AUTOCATALYTIC GROWTH LAW OF THE FIRST OXIDE LAYER ON SILICON

The first oxide layer on a silicon surface exposed to O₂ is described by its coverage θ(t), the fraction of the surface area that is oxidized at time t. Growth is called autocatalytic when the oxide already present promotes the formation of more oxide. Under the premises below, the coverage grows at a rate proportional to the product of the covered fraction θ and the uncovered fraction 1 − θ. Its whole course is then fixed by a rate constant k and the initial coverage θ₀.

Time is counted from the moment the gas is admitted. The growth rate r = dθ/dt is the gain of covered area fraction per unit time. The symbol ln denotes the natural logarithm, and k_B is Boltzmann's constant, distinct from the rate constant k.

1. Premises

P1. Layer. The surface is flat and divided into equal cells, each with z nearest neighbours. A cell is either bare or oxidized, and one O₂ molecule converts one cell. A complete layer holds N oxygen atoms per unit area, so there are N/2 cells per unit area. The cells are so numerous that θ is treated as a differentiable function of time.

P2. Gas. The arriving molecules, of mass m, have the Maxwell velocity distribution of an ideal gas at rest with pressure p and temperature T_g. The substrate has temperature T, which may differ from T_g. All three quantities are constant during a run.

P3. Reaction. A molecule that strikes a bare cell with j oxidized neighbours converts that cell with probability γj/z. Here γ, with 0 < γ ≤ 1, is the reaction probability of a bare cell completely surrounded by oxide. It may depend on the two temperatures, but it is independent of coverage, pressure and time. A molecule that strikes an oxidized cell does not react, and molecules that do not react return to the gas.

P4. Random mixing. At every time the states of different cells are taken to be statistically independent. Each neighbour of a bare cell is therefore oxidized with probability θ. This mean-field premise is imposed in addition to P3.

P5. No loss. No oxygen leaves the layer, whether as volatile SiO or in any other form.

P6. Initial state. At t = 0 the coverage is θ₀, with 0 < θ₀ < 1.

2. The supply of oxygen

Let v be the velocity component of a molecule along the surface normal, counted positive toward the surface. By P2 its normalized distribution is

  f(v) = √[m/(2πk_B T_g)] exp[−mv²/(2k_B T_g)].   (1)

A molecule with v > 0 reaches the surface within a time dt if it is closer than v dt. With n molecules per unit volume, those with velocities between v and v + dv thus deliver n v f(v) dv impacts per unit area and time. The total flux Φ is the integral of this expression from v = 0 to ∞.

The substitution y = mv²/(2k_B T_g) gives v dv = (k_B T_g/m) dy, and the integral of exp(−y) from 0 to ∞ is 1. With the ideal gas law n = p/(k_B T_g), the flux becomes

  Φ = n √[m/(2πk_B T_g)] · k_B T_g/m = p/√(2πm k_B T_g).   (2)

By P2 this flux is constant in time.

3. The rate equation

By P4 the number of oxidized neighbours of a bare cell has a binomial distribution. With C(z, j) the binomial coefficient, the probability of finding j of them is

  w(j) = C(z, j) θ^j (1 − θ)^(z − j).   (3)

To find the mean of j, use the identity j C(z, j) = z C(z − 1, j − 1), valid for j ≥ 1, and take one factor θ out of the sum. The term j = 0 contributes zero. With i = j − 1 running from 0 to z − 1,

  ⟨j⟩ = zθ Σ C(z − 1, i) θ^i (1 − θ)^(z − 1 − i) = zθ,   (4)

because the remaining sum equals [θ + (1 − θ)]^(z − 1) = 1 by the binomial theorem.

By P3 the mean reaction probability on a bare cell is then γ⟨j⟩/z = γθ, and the number of neighbours has cancelled. The flux is uniform over the surface, so an arriving molecule strikes a bare cell with probability 1 − θ. The probability S that an arriving molecule reacts is the product of these two probabilities:

  S(θ) = γθ(1 − θ).   (5)

Each reaction converts one cell (P1), and no oxide is lost (P5). The number of oxidized cells per unit area, Nθ/2, therefore increases at the rate ΦS. Dividing the balance (N/2) dθ/dt = ΦS by N/2 gives

  dθ/dt = kθ(1 − θ),   (6)

with the rate constant

  k = 2γΦ/N = 2γp/[N √(2πm k_B T_g)].   (7)

The constant k is positive and has the dimension of inverse time. The factor 2 counts the two atoms of the molecule.

The product in (6) has a geometric meaning. There are (N/2)(1 − θ) bare cells per unit area, each with zθ oxidized neighbours on average. The number of neighbouring pairs made of one bare and one oxidized cell is thus (N/2)zθ(1 − θ) per unit area. These pairs form the boundary between oxide and bare silicon, so (6) states that the growth rate is proportional to the amount of boundary.

4. Integration

The right side of (6) is a polynomial in θ and so satisfies a Lipschitz condition on every bounded interval. By the Picard–Lindelöf theorem, a single solution passes through each initial value, and two different solutions cannot meet. The constants θ = 0 and θ = 1 are solutions. A solution that starts between them, as P6 requires, therefore stays between them and exists for all times. It follows that θ(1 − θ) > 0 throughout, that θ increases strictly, and that (6) may be divided by θ(1 − θ).

The partial fraction decomposition

  1/[θ(1 − θ)] = 1/θ + 1/(1 − θ)

has the antiderivative ln θ − ln(1 − θ). Define accordingly the logarithm of the ratio of covered to uncovered area:

  u = ln[θ/(1 − θ)],   du/dθ = 1/[θ(1 − θ)].   (8)

By the chain rule and (6), du/dt = (du/dθ)(dθ/dt) = k. Since k is constant, integration from 0 to t gives

  ln[θ/(1 − θ)] = kt − ln A,   with A = (1 − θ₀)/θ₀.   (9)

The constant A is the initial ratio of uncovered to covered area. Changing the sign of both sides and exponentiating gives (1 − θ)/θ = A exp(−kt). The left side is 1/θ − 1. Adding 1 and taking the reciprocal yields the growth law

  θ(t) = 1/{1 + [(1 − θ₀)/θ₀] exp(−kt)}.   (10)

To verify it, write q = A exp(−kt), so that θ = 1/(1 + q), 1 − θ = q/(1 + q) and dq/dt = −kq. Then dθ/dt = kq/(1 + q)², which equals kθ(1 − θ). At t = 0 one has θ = 1/(1 + A) = θ₀. As t → ∞, q tends to zero and θ tends to 1.

5. The maximum growth rate

Completing the square in (6) gives

  r = k/4 − k(θ − 1/2)².   (11)

The subtracted term is non-negative and vanishes at θ = 1/2. The rate therefore cannot exceed k/4, and it takes that value when half the surface is covered. At θ = 1/2 the left side of (9) is zero, so this happens at the time

  tₘ = (ln A)/k = (1/k) ln[(1 − θ₀)/θ₀],   with r(tₘ) = k/4.   (12)

Whether tₘ falls within the run depends on θ₀. Differentiating (6) once more, and using (6) again for dθ/dt, gives

  d²θ/dt² = k(1 − 2θ) dθ/dt = k²θ(1 − θ)(1 − 2θ).   (13)

The rate thus rises while θ < 1/2 and falls while θ > 1/2. There are three cases.

(a) For θ₀ < 1/2, A > 1 and tₘ is positive. The growth accelerates, reaches the rate k/4 at tₘ and then slows. The coverage curve is S-shaped, with its inflection point at tₘ.

(b) For θ₀ = 1/2, A = 1 and tₘ = 0. The run starts at the rate k/4 and slows from then on.

(c) For θ₀ > 1/2, A < 1 and tₘ is negative. The largest rate during the run is the initial one, kθ₀(1 − θ₀), which is less than k/4.

In cases (a) and (b), the reaction probability (5) peaks at γ/4, and the uptake of oxygen atoms per unit area and time peaks at Nk/4 = γΦ/2.

6. The shape of the curve

By (12), A = exp(ktₘ), so q = exp[−k(t − tₘ)]. Put x = k(t − tₘ)/2, which makes q = exp(−2x). The identity 1/[1 + exp(−2x)] = (1 + tanh x)/2 turns (10) into

  θ(t) = (1/2){1 + tanh[k(t − tₘ)/2]}.   (14)

The derivative of tanh x is 1/cosh² x, and dx/dt = k/2, so

  r(t) = (k/4)/cosh²[k(t − tₘ)/2].   (15)

Since cosh is even, the rate is a pulse symmetric about tₘ. Since tanh is odd, the coverages at equal intervals before and after tₘ add up to 1. In case (a) the coverage therefore reaches 1 − θ₀ at the time 2tₘ.

Rise time. Solving (9) for t gives the time at which a coverage θ ≥ θ₀ is reached:

  t(θ) = tₘ + (1/k) ln[θ/(1 − θ)].   (16)

The logarithm is −ln 9 at θ = 1/10 and +ln 9 at θ = 9/10. For θ₀ ≤ 1/10 the time between these two coverages is

  t_rise = (2 ln 9)/k.   (17)

Width of the rate pulse. By (15) the rate is half its maximum where cosh² x = 2, that is, at x = ±ln(1 + √2). Since t − tₘ = 2x/k, the full width at half maximum is

  t_width = (4/k) ln(1 + √2).   (18)

Setting r = k/8 in (11) gives the coverages at these two points as (1 ± 1/√2)/2. Both points lie within the run if θ₀ does not exceed the lower value, 0.146.

Induction time. Define the induction time tᵢ as the time at which the tangent at the inflection point meets the line θ = 0. This tangent is θ = 1/2 + (k/4)(t − tₘ), so

  tᵢ = tₘ − 2/k = (ln A − 2)/k.   (19)

It is positive when ln A > 2, that is, when θ₀ < 1/[1 + exp(2)] = 0.119.

7. Early and late stages

Replacing the factor 1 − θ in (6) by 1 gives the exponential growth θₑ = θ₀ exp(kt). Multiplying the numerator and denominator of (10) by θₑ relates the full solution to it:

  θ = θₑ/(1 + θₑ − θ₀),   so (θₑ − θ)/θ = θₑ − θ₀.   (20)

For t > 0 the exponential overestimates the coverage by a relative amount smaller than θₑ itself. While θₑ is small compared with 1, the coverage thus follows an exponential with doubling time (ln 2)/k.

For the late stage, the relation 1 − θ = q/(1 + q) of section 4 gives

  q/(1 − θ) = 1 + q,   with q = exp[−k(t − tₘ)].   (21)

The exponential q overestimates the bare fraction by the relative amount q. Once k(t − tₘ) is large compared with 1, the bare fraction therefore decays with time constant 1/k. The same constant governs the initial multiplication of the oxide and the final closing of the layer.

8. Dependence on initial coverage and pressure

In (14) the initial coverage enters through tₘ alone. Changing θ₀ at fixed k therefore shifts the curve along the time axis and leaves its shape unchanged. Dividing θ₀ by 10 replaces A by (10 − θ₀)/θ₀, so it delays the curve by (1/k) ln[(10 − θ₀)/(1 − θ₀)]. This delay tends to (ln 10)/k as θ₀ → 0. In the same limit tₘ grows without bound, in agreement with P3, by which a surface without any oxide does not react.

By (7), k is proportional to p at fixed temperatures. For a given θ₀, the coverage thus depends on pressure and time through their product pt, the exposure. In case (a), combining (7) and (12) gives the exposure needed to reach the maximum rate:

  p tₘ = [N √(2πm k_B T_g)/(2γ)] ln A.   (22)

The right side does not contain p. Doubling the pressure doubles the maximum rate and halves each of the times tₘ, tᵢ, t_rise and t_width.

Equation (9) also recovers the two parameters from a coverage curve. A plot of u against t is a straight line with slope k and intercept −ln A. Two coverages at different times t₁ and t₂, with values u₁ and u₂ from (8), give

  k = (u₂ − u₁)/(t₂ − t₁),   θ₀ = 1/[1 + exp(kt₁ − u₁)].   (23)

Conversely, if u is linear in t with slope k, then (8) and the chain rule return (6). A straight line in this plot is therefore equivalent to the rate equation.

The growth law (10) and its consequences hold under premises P1 to P6. A maximum of the rate at a positive time requires in addition θ₀ < 1/2.

9. Numerical illustration

Take a model of a Si(100) surface held at 650 °C in O₂ at a pressure of 1 × 10⁻⁷ mbar (10⁻⁵ Pa), with initial coverage θ₀ = 0.01. The molecular mass is 32 amu. Premises P1 to P6 are imposed, and three parameters are assumed:

  gas temperature: T_g = 300 K
  oxygen content of the complete layer: N = 10¹⁵ atoms per cm²
  reaction probability of a fully surrounded cell: γ = 0.1

The substrate temperature enters through the assumed value of γ. The results that follow rest on these parameters and belong to the model.

Equation (2) gives a flux of Φ = 2.69 × 10¹³ molecules per cm² per second. Equation (7) then gives k = 0.00538 s⁻¹, or 1/k = 186 s.

The initial ratio of uncovered to covered area is A = 99, with ln A = 4.60. Since θ₀ < 1/2, case (a) applies, and (12) gives

  tₘ = 854 s,   maximum rate k/4 = 0.00134 s⁻¹.

At that moment a fraction γ/4 = 0.025 of the arriving molecules react, and the layer takes up 1.34 × 10¹² oxygen atoms per cm² per second. The exposure (22) up to this point is 0.00854 Pa·s.

The times from (16) and the rates from (6) trace the whole run:

  Coverage θ | Time t (s) | Rate r (s⁻¹)
  0.01 | 0 | 5.32 × 10⁻⁵
  1/10 | 446 | 4.84 × 10⁻⁴
  1/4 | 650 | 0.00101
  1/2 | 854 | 0.00134
  3/4 | 1059 | 0.00101
  9/10 | 1263 | 4.84 × 10⁻⁴
  0.99 | 1709 | 5.32 × 10⁻⁵

The initial coverage meets the conditions stated with (17), (18) and (19). The induction time is tᵢ = 483 s, the rise time is t_rise = 817 s, and the rate pulse has the width t_width = 656 s. Between the start and tₘ the growth rate increases by the factor 1/[4θ₀(1 − θ₀)] = 25.3. At 2tₘ = 1709 s it has fallen back to its initial value, and the bare fraction that remains equals the oxide fraction with which the run began.

By (14), a change of θ₀ at fixed k only shifts the coverage curve in time, as the figure shows for this run (θ₀ = 0.01) and for runs with θ₀ = 0.1 and 0.001, all with k = 0.00538 s⁻¹. The three curves have the same S shape and are steepest where they cross θ = 1/2. Dividing θ₀ by ten delays the curve first by 446 s and then by 430 s, close to the limit (ln 10)/k = 428 s.

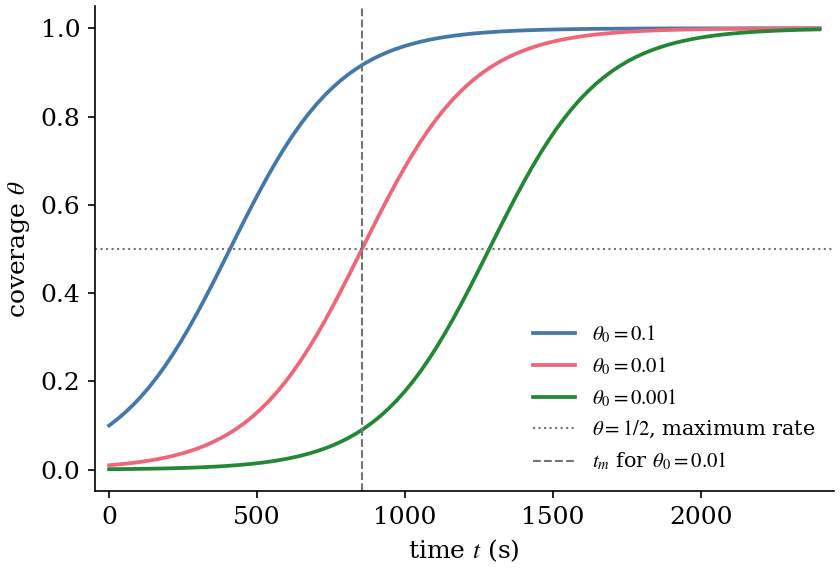

